# Sorting hole collisions by atomic motion

Relative atomic displacements belong to structural measurements, carrier lifetimes to electronic ones. In a model of silicon's valence bands, golden-rule rates for holes scattered by 63 meV optical phonons connect the two. Bands and phonon energy stay fixed as the crystal warms, and $\langle u_i^2\rangle$ contains this optical motion alone.

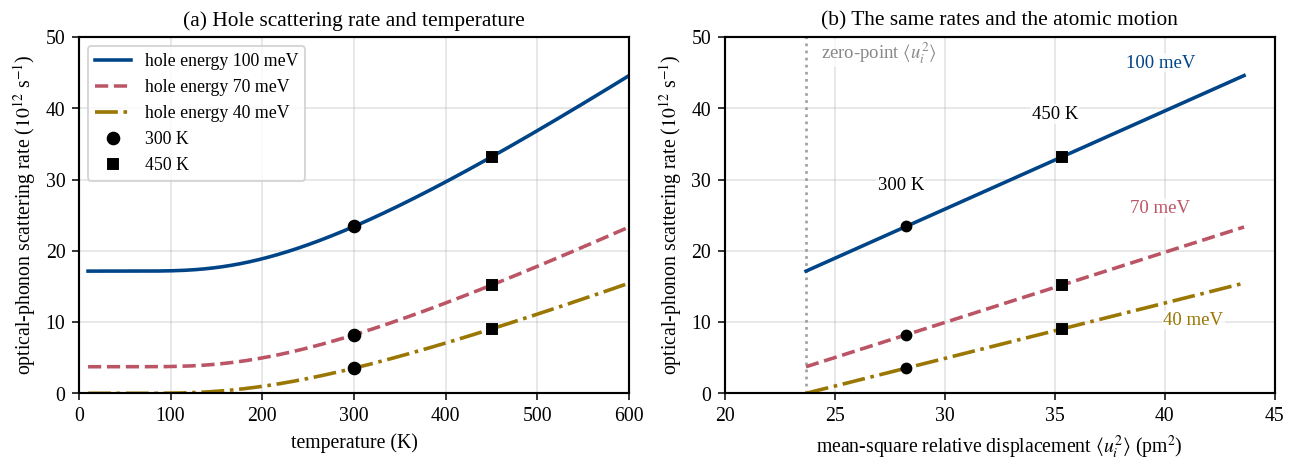

## Exercise

Use only panel (b), without the phonon energy or the temperature in kelvin.

1. For the 100 meV hole, what fraction of the collisions at the square marker absorb a phonon?
2. Between the left end of the line and the square, do $\langle u_i^2\rangle$ and the rate grow by the same factor? What does your answer say about the final states?

## Solution

**1.** Let $n$ be the mean phonon number. The rate and the displacement are

$$R = a\,n + e\,(n+1), \qquad \langle u_i^2\rangle = u_0^2\,(2n+1),$$

where $a$ and $e$ are the absorption and emission strengths and $u_0^2$ is the zero-point value.

At the dotted line $n=0$, so the height of the blue line there is $e \approx 17$, in units of $10^{12}\ \mathrm{s^{-1}}$. The square lies at about $35.3\ \mathrm{pm^2}$, against $23.7\ \mathrm{pm^2}$ at the dotted line:

$$n \approx \tfrac12\left(\frac{35.3}{23.7}-1\right) \approx 0.245.$$

Emission then contributes $17 \times 1.245 \approx 21$. The total is about 33, which leaves 12 for absorption: **roughly 36%** of the collisions.

The model's coupling is probably too strong, enough to about double every rate, but this common factor cancels in the fraction.

**2.** No. The displacement grows by a factor of about 1.5, the rate by about 1.9. With $a=e$, $R$ would equal $e(2n+1)$ and both factors would agree. Here $a \approx 12/0.245 \approx 49$, so $a/e \approx 3$.

Absorption takes the hole to 163 meV, where states are plentiful. Emission leaves it at 37 meV, where they are fewer and the split-off band, which opens at 44 meV, is out of reach. Atomic motion weights $n$ and $n+1$ equally; the hole weights them by where it can go.